Dear Marta,

The thermal-neutron readings in your shield contain two lengths: the relaxation length $l$ of the fast neutrons that feed the thermal population, and the diffusion length $L$ of the thermal neutrons. Together they fix the depth at which a memory buried in the wall suffers the most thermal-neutron upsets. Below I set this up as a problem with numbers and then solve it, errors included.

\textbf{The problem.} A flat, thick model polyethylene shield receives fast neutrons on its face at $x=0$. A small detector reads a rate $R_n$ proportional to the thermal flux at depth $x=nd$, with $d=$ 4 cm. A second detector reads a rate $F_n$ proportional to the local source of thermal neutrons. The values were made for this exercise and rounded as data are, so the lengths they yield belong to the model shield.

\begin{center}
\begin{tabular}{lcc}
Depth & Thermal rate $R_n$ (s$^{-1}$) & Source rate $F_n$ (s$^{-1}$)\\
\hline
$d$ & 41.2 & 8.2\\
$2d$ & 29.4 & 4.3\\
$3d$ & 16.8 & --\\
$4d$ & 9.0 & --
\end{tabular}
\end{center}

Each thermal rate has a relative standard error $\sigma=$ 0.5\%, which covers counting, rounding and placement. Each source rate has a relative standard error of 4\%. All errors are independent. Find $l$, $L$ and the depth $x_m$ of the thermal maximum, with their standard uncertainties.

\textbf{The flux.} I take a steady state, a uniform diffusion coefficient $D$, a uniform absorption cross-section $\Sigma_a$ per unit volume, and a thermal source $S_0e^{-x/l}$. With $L=\sqrt{D/\Sigma_a}$, the balance of thermal neutrons is
\begin{equation}
-D\,\frac{d^2\phi}{dx^2}+\frac{D}{L^2}\,\phi=S_0e^{-x/l}.
\label{balance}
\end{equation}
The wall is treated as a half-space, with $\phi(0)=0$ and $\phi\to0$ at great depth. For $l\ne L$, a trial term $Ce^{-x/l}$ satisfies \eqref{balance} if $CD(1/L^2-1/l^2)=S_0$. The decaying solution of the source-free equation is $e^{-x/L}$, and the face condition gives it the coefficient $-C$. Hence
\begin{equation}
\phi(x)=C\left(e^{-x/l}-e^{-x/L}\right),\qquad
C=\frac{S_0\,l^2L^2}{D\,(l^2-L^2)}.
\label{flux}
\end{equation}

Exchange $l$ and $L$ in \eqref{flux}: the bracket changes sign, and so does $C$. The flux is unchanged. Thermal readings therefore yield the pair of lengths but cannot say which is which, even if $S_0/D$ is known. The source readings are there to settle that.

Setting $d\phi/dx=0$ gives $e^{-x/l}/l=e^{-x/L}/L$, and so
\begin{equation}
x_m=\frac{lL}{l-L}\,\ln\frac{l}{L}.
\label{peak}
\end{equation}
The initial slope is $C(l-L)/(lL)$, which is positive for either order of the lengths. The flux thus rises from zero, has one stationary point and decays to zero, so this point is its maximum.

\textbf{From readings to lengths.} Equal spacing turns the exponentials into powers. Let $u$ be the larger and $v$ the smaller of the two numbers $e^{-d/l}$ and $e^{-d/L}$. Then $R_n$ is proportional to $u^n-v^n$, and the unknown detector factor cancels in the ratios
\begin{equation}
r_2=\frac{R_2}{R_1}=u+v,\qquad
r_3=\frac{R_3}{R_1}=u^2+uv+v^2.
\label{ratios}
\end{equation}
The product follows as $uv=r_2^2-r_3$. Thus $u$ and $v$ are the roots of $z^2-r_2z+(r_2^2-r_3)=0$:
\begin{equation}
u,\,v=\frac{r_2\pm\sqrt{4r_3-3r_2^2}}{2}.
\label{roots}
\end{equation}
Your readings give $r_2=$ 0.7136 and $r_3=$ 0.4078, hence $u=$ 0.5176 and $v=$ 0.1960.

The source falls by the factor $e^{-d/l}$ between the first two depths. The measured factor is $F_2/F_1=$ 0.524 $\pm$ 0.030. It agrees with $u$ within its standard uncertainty and lies more than five combined standard uncertainties above $v$, with the uncertainty of $v$ taken from the error formula below. So $u$ belongs to the source and $v$ to diffusion:
\begin{equation}
l=-\frac{d}{\ln u},\qquad L=-\frac{d}{\ln v}.
\label{lengths}
\end{equation}
The results are $l=$ 6.07 cm and $L=$ 2.45 cm. Equation \eqref{peak} then puts the thermal maximum at $x_m=$ 3.73 cm.

\textbf{How the reading errors carry through.} Let $\varepsilon_n$ be the relative error of $R_n$. I work to first order in these errors. The two ratios share $R_1$, so their errors are linked:
\begin{equation}
\delta r_2=r_2(\varepsilon_2-\varepsilon_1),\qquad
\delta r_3=r_3(\varepsilon_3-\varepsilon_1).
\label{ratioerrors}
\end{equation}
Differentiating the quadratic equation at its root $z=u$ gives
\begin{equation}
(u-v)\,\delta u=-(u+2v)\,\delta r_2+\delta r_3,
\label{rooterror}
\end{equation}
and the same relation with $u$ and $v$ exchanged holds for $\delta v$. Inserting \eqref{ratioerrors} and \eqref{ratios}, I obtain
\begin{equation}
\delta u=\frac{v(2u+v)\,\varepsilon_1-(u+v)(u+2v)\,\varepsilon_2+(u^2+uv+v^2)\,\varepsilon_3}{u-v},
\label{du}
\end{equation}
\begin{equation}
\delta v=\frac{-u(u+2v)\,\varepsilon_1+(u+v)(2u+v)\,\varepsilon_2-(u^2+uv+v^2)\,\varepsilon_3}{u-v}.
\label{dv}
\end{equation}
In each line the three coefficients add up to zero, as they must: a common change of detector efficiency leaves the ratios alone. The denominator shows what makes the separation hard. As the two lengths approach each other, $u-v$ goes to zero and the errors of the separate roots grow without bound.

From \eqref{lengths},
\begin{equation}
\delta l=\frac{l^2}{d}\,\frac{\delta u}{u},\qquad
\delta L=\frac{L^2}{d}\,\frac{\delta v}{v}.
\label{dl}
\end{equation}
Write $a_n$ and $b_n$ for the coefficients of $\varepsilon_n$ in $\delta u$ and $\delta v$, with the denominator included. Since the $\varepsilon_n$ are independent and share the standard error $\sigma$,
\begin{equation}
\sigma_l=\frac{l^2\sigma}{du}\sqrt{a_1^2+a_2^2+a_3^2},\qquad
\sigma_L=\frac{L^2\sigma}{dv}\sqrt{b_1^2+b_2^2+b_3^2}.
\label{sigmas}
\end{equation}
This gives $\sigma_l=$ 0.22 cm and $\sigma_L=$ 0.13 cm.

\textbf{The maximum is better known than the lengths.} In terms of the inverse lengths, $x_m=\ln(l/L)/(1/L-1/l)$. Differentiating this and using \eqref{dl} gives
\begin{equation}
\delta x_m=\frac{lL}{d(l-L)}\left[(l-x_m)\frac{\delta u}{u}+(x_m-L)\frac{\delta v}{v}\right].
\label{dx}
\end{equation}
For $t=l/L>1$, the inequalities $1-1/t<\ln t<t-1$ place $x_m$ between $L$ and $l$. Both weights in \eqref{dx} are therefore positive. But every $\varepsilon_n$ enters \eqref{du} and \eqref{dv} with opposite signs, so its two contributions to $x_m$ work against each other.

To keep this cancellation, collect the coefficient $g_n$ of each $\varepsilon_n$ before squaring:
\begin{equation}
g_n=\frac{lL}{d(l-L)}\left[(l-x_m)\frac{a_n}{u}+(x_m-L)\frac{b_n}{v}\right],\qquad
\sigma_x=\sigma\sqrt{g_1^2+g_2^2+g_3^2}.
\label{sigmax}
\end{equation}
The result is $\sigma_x=$ 0.06 cm, smaller than either $\sigma_l$ or $\sigma_L$. Had I treated the errors of $l$ and $L$ as independent, I would have found 0.13 cm. Their correlation coefficient is negative, with magnitude 0.98. Please keep it with the two lengths whenever you compute something else from them.

\textbf{Where to place the detector with care.} A detector displaced by $\delta x$ at depth $3d$ produces the relative error $\varepsilon_3=(\phi'/\phi)\,\delta x$, where
\begin{equation}
\left.\frac{\phi'}{\phi}\right|_{3d}=-\frac{u^3/l-v^3/L}{u^3-v^3}.
\label{place}
\end{equation}
A displacement of 0.33 mm there uses up the whole allowance $\sigma$. At the maximum itself $\phi'=0$, and the first-order effect of a displacement vanishes.

\textbf{A check with the fourth reading.} I have not yet used $R_4$. Each root obeys its quadratic equation, so $R_{n+1}=(u+v)R_n-uvR_{n-1}$. For $n=3$ this predicts
\begin{equation}
R_4^{\mathrm{pred}}=A-B,\qquad
A=\frac{2R_2R_3}{R_1},\qquad B=\frac{R_2^3}{R_1^2}.
\label{fourth}
\end{equation}
Its error is $(2B-A)\varepsilon_1+(A-3B)\varepsilon_2+A\varepsilon_3$. Adding the reading's own error in quadrature, the standard uncertainty of the difference between reading and prediction is
\begin{equation}
\sigma_4=\sigma\sqrt{(2B-A)^2+(A-3B)^2+A^2+R_4^2}.
\label{fourtherror}
\end{equation}
The prediction is 9.01 s$^{-1}$ and $\sigma_4=$ 0.17 s$^{-1}$. Your 9.0 s$^{-1}$ agrees within that uncertainty, so the fourth reading gives no reason to reject the model.

Where in the wall does the thermal rate peak, and does a single curve describe all four readings? The plot shows the readings and the rate that follows from \eqref{flux} with $l=$ 6.07 cm and $L=$ 2.45 cm held fixed, scaled to match $R_1$. The curve rises from zero at the face to its maximum at $x_m=$ 3.73 cm, just in front of the first reading, and then falls through the deeper ones, including $R_4$, which played no part in finding the lengths.

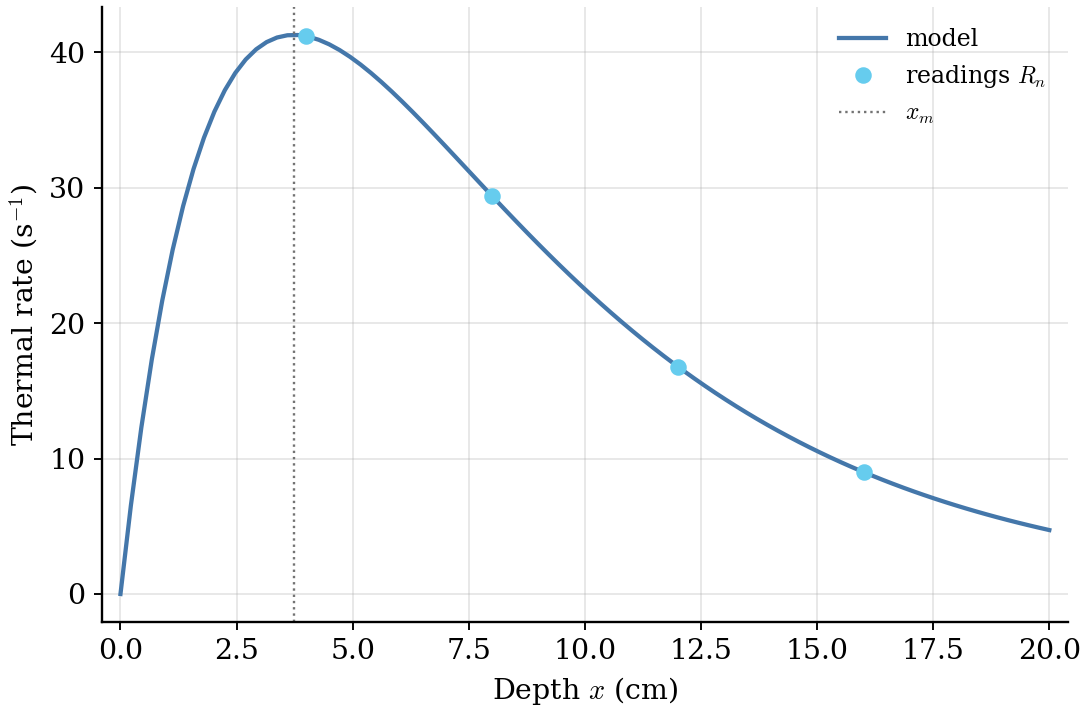

\textbf{The face condition is also a datum.} Suppose that the flux at the face is $\eta\,\phi(d)$ instead of zero, while the readings stay as they are. The recurrence for $n=1$ and $n=2$ now reads $r_2=s-\eta p$ and $r_3=sr_2-p$, with $s=u+v$ and $p=uv$. To first order in $\eta$, the sum changes by $\eta p$ and the product by $\eta sp$. The roots respond as
\begin{equation}
\frac{\delta u}{u}=-\frac{\eta\,v^2}{u-v},\qquad
\frac{\delta v}{v}=\frac{\eta\,u^2}{u-v}.
\label{face}
\end{equation}
For an assumed $\eta=$ 2\%, equation \eqref{dl} lowers $l$ by 0.022 cm and raises $L$ by 0.025 cm. Both shifts are smaller than the corresponding standard uncertainties. They are systematic, so repeated readings do not average them away. The quoted $x_m$ and its uncertainty are for zero flux at the face.

\textbf{What it means for the memory.} Take a memory whose thermal-neutron upset rate is proportional to the local thermal flux, and which is small enough not to disturb that flux. At the maximum, $e^{-x_m/L}=(L/l)e^{-x_m/l}$, so the upset rate there exceeds the rate at depth $3d$ by the factor
\begin{equation}
\frac{\phi(x_m)}{\phi(3d)}=\frac{(1-L/l)\,e^{-x_m/l}}{u^3-v^3}.
\label{upsets}
\end{equation}
With the inferred lengths this factor is 2.46. Moving the memory from the face towards $x_m$ raises its thermal upset rate; the added shielding lowers that rate only beyond $x_m$. For your model shield the answer is
\begin{equation}
\begin{aligned}
l&=(\text{6.07}\pm\text{0.22})\ \mathrm{cm},\\
L&=(\text{2.45}\pm\text{0.13})\ \mathrm{cm},\\
x_m&=(\text{3.73}\pm\text{0.06})\ \mathrm{cm}.
\end{aligned}
\label{answer}
\end{equation}

Yours,\\
Anton